HUBBARD STRESS IN A PLANE-WAVE BASIS: LIMITS AND SCALING

**1. Set the rules**

Use the rotationally invariant energy E_U = (U/2) Σ_σ Tr[n^σ(1 − n^σ)], with V = U(½ − n) in each spin channel. Positive stress means that E_U rises on stretching:

σ_ab = (1/Ω) Tr(V ∂n/∂ε_ab).

Hold U, the occupations and the plane-wave coefficients fixed. Coefficient response drops out of the total stress when the total energy is stationary under strain-independent orthonormality. The projectors are rigid atomic orbitals, not orthogonalised between atoms.

Homogeneous strain leaves q·R unchanged, while q_a → q_a − ε_ab q_b. Each component φ_m(q), including its factor Ω^(−1/2), therefore obeys

∂φ_m/∂ε_ab = −½δ_ab φ_m − q_b ∂φ_m/∂q_a.

**2. Build a solvable film**

Consider a model transition-metal memory oxide film with one d-shell atom per cell, at the origin. One spin channel holds the state √(2/Ω) cos(q·r) with occupation f; the other is empty. The assumed orbitals have Fourier radial part ∝ q² exp(−a²q²/2).

Predict: which part of the projector derivative survives the sum over m?

The radial part and the volume term. Here n = f A A†, where A holds the five projections, so VA = U(½ − p)A with p = Tr n. Hence Tr(V dn) = U(½ − p) dp. Since the squared moduli of the d harmonics sum to a constant over m, the harmonic parts cancel in dp. With x = aq, normalisation gives

p = βx⁴ exp(−x²), β = (1/3)(4√π)³ f a³/Ω,

σ_ab = (U/Ω) p(½ − p) [−δ_ab + 2(x² − 2) q_a q_b/q²].

Dimensions: U/Ω is a pressure; x, β and p are pure numbers. At fixed coefficients the stress is linear in U.

**3. Vary x at fixed β**

Take q along the in-plane x axis, so the bracket for σ_xx is 2x² − 5.

Predict: what signs do the two ends have?

- Small x: σ_xx = −(5/2)(Uβ/Ω) x⁴ [1 − 7x²/5 + O(x⁴)].
- Large x: σ_xx = (Uβ/Ω) x⁶ exp(−x²) [1 − 5/(2x²) + …].

The bracket changes sign at x² = 5/2. Below it, orbital growth with q and the volume term win; above it, the Gaussian tail wins.

**4. Vary β at fixed x**

Predict: does more occupation mean more stress?

Not throughout 0 ≤ p ≤ 1. The prefactor p(½ − p) behaves as follows:

- Small p: (p/2)(1 − 2p).
- p = ¼: local maximum.
- p = ½: zero, then a sign change.
- p = 1 − δ: −½(1 − 3δ + 2δ²).

Because x⁴ exp(−x²) peaks at x = √2, p can reach ½ only if a³/Ω ≥ (3/f) exp(2)/(8√π)³.

**5. Put in numbers**

Assume U = 4 eV, a = 0.5 Å, f = 1, an unstrained cubic cell edge of 4 Å, in-plane strain +2% and an equal normal contraction. Then a³/Ω = 0.00192, below the threshold 0.00778, so the bracket alone sets the sign.

Predict: for q = 2πj/L, with L the strained in-plane edge, which j first gives positive σ_xx?

| j | x² | p | σ_xx (GPa) | σ_yy = σ_zz (GPa) |
|---|---|---|---|---|
| 1 | 0.593 | 0.0442 | −0.755 | −0.198 |
| 2 | 2.37 | 0.119 | −0.115 | −0.446 |
| 3 | 5.34 | 0.0312 | 0.815 | −0.144 |

The answer is j = 3. The crossover wavelength is 2πa/√(5/2) = 1.99 Å, which lies between L/3 and L/2. These are stresses of the assumed model state.

Which stress components change sign as q grows? The plot shows them against x² for q along the in-plane x axis, with U = 4 eV, a = 0.5 Å, f = 1 and the strained cell held fixed, and marks σ_xx at the three tabulated j. Only σ_xx changes sign, at x² = 5/2, with j = 2 just below the crossing and j = 3 well above it; σ_yy = σ_zz stays negative.

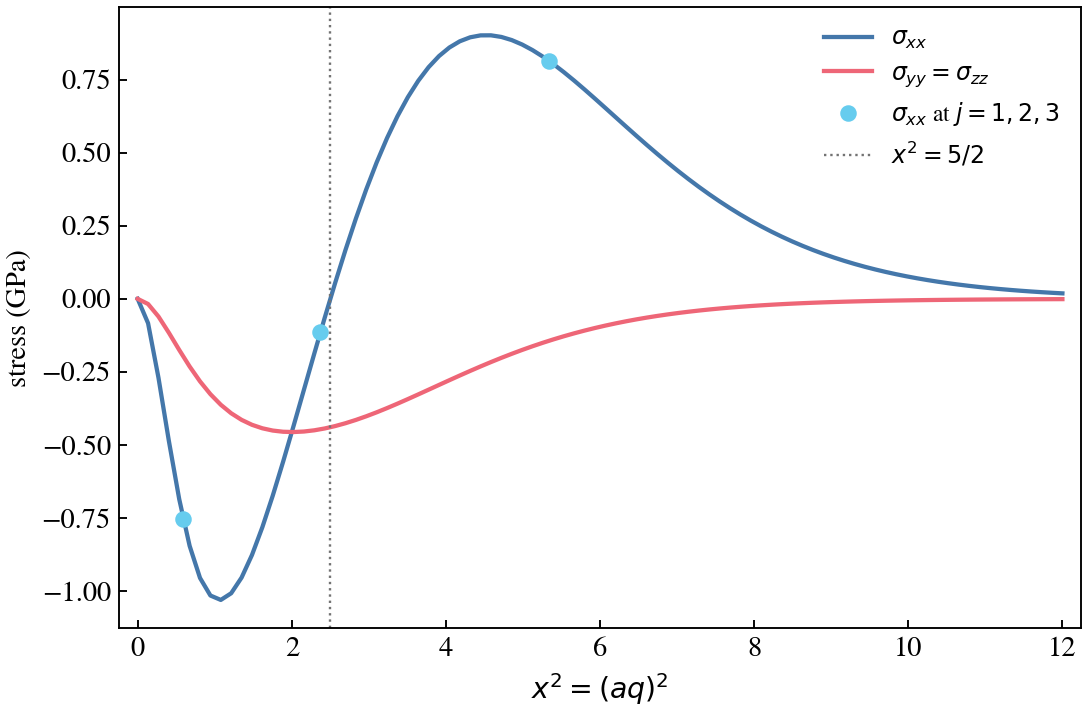

